When a magnetic order pushes ions apart, many expect the polarization to act as a gauge of the distortion: no polarization, no distortion; opposite polarization, opposite distortion. The model chain below, patterned on Ca₃CoMnO₆, breaks both rules. Its spins run up-up-down-down, and bonds between parallel spins lengthen. The label $\eta=+1$ means that each Mn has its parallel Co partner on the forward side, so Mn is pushed backward and Co forward. Springs tie both species to a rigid surrounding frame; only the Co spring is varied. The ions carry rigid charges, and the stiffnesses and exchange strengths are assumed round values.

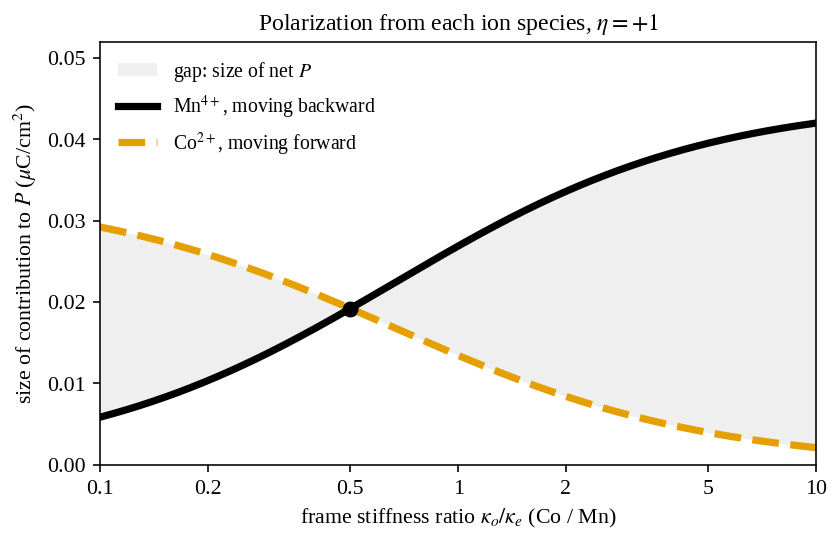

**At ratio 1, both curves.** Equal springs give equal and opposite displacements. Yet the black curve stands twice as high as the orange one, because Mn carries $4e$ and Co $2e$. Height therefore measures charge times displacement, not displacement alone.

**At the black dot.** The net polarization is zero, but neither ion is at rest: each curve is well above the axis. The frame forces on the two species balance, so the softer-held ion moves farther, in inverse proportion to its spring. Read the stiffness ratio below the dot and invert it: that is how many times farther Co moves than Mn. It exactly makes up for Co's smaller charge.

**The grey band, either side of the dot.** The upper curve decides the direction. On the left the net polarization points forward, with Co; on the right it points backward, with Mn. The spin pattern is the same throughout, and no ion has reversed its motion. Only the frame has changed.

**The left and right edges.** Divide each height by the ion's charge number and add the two results. This gives the relative displacement of Mn and Co, in a common unit:

- left: $0.006/4+0.029/2\approx0.016$
- right: $0.042/4+0.002/2\approx0.012$

The distortion is smaller on the right, since the stiffer frame resists it. Now compare the widths of the grey band at the same two edges: the smaller distortion carries the larger polarization. On the left Co does most of the moving; on the right Mn does, and its doubled charge outweighs the loss of distortion.

**Anywhere except the dot.** Shift the spins by one site while the ions' rest positions stay put, and both species reverse their motion. The curve heights remain, but "forward" and "backward" trade places, so the net polarization reverses exactly. A reversal on switching thus follows from the spins; which spin pattern belongs to which direction also depends on the charges and the frame.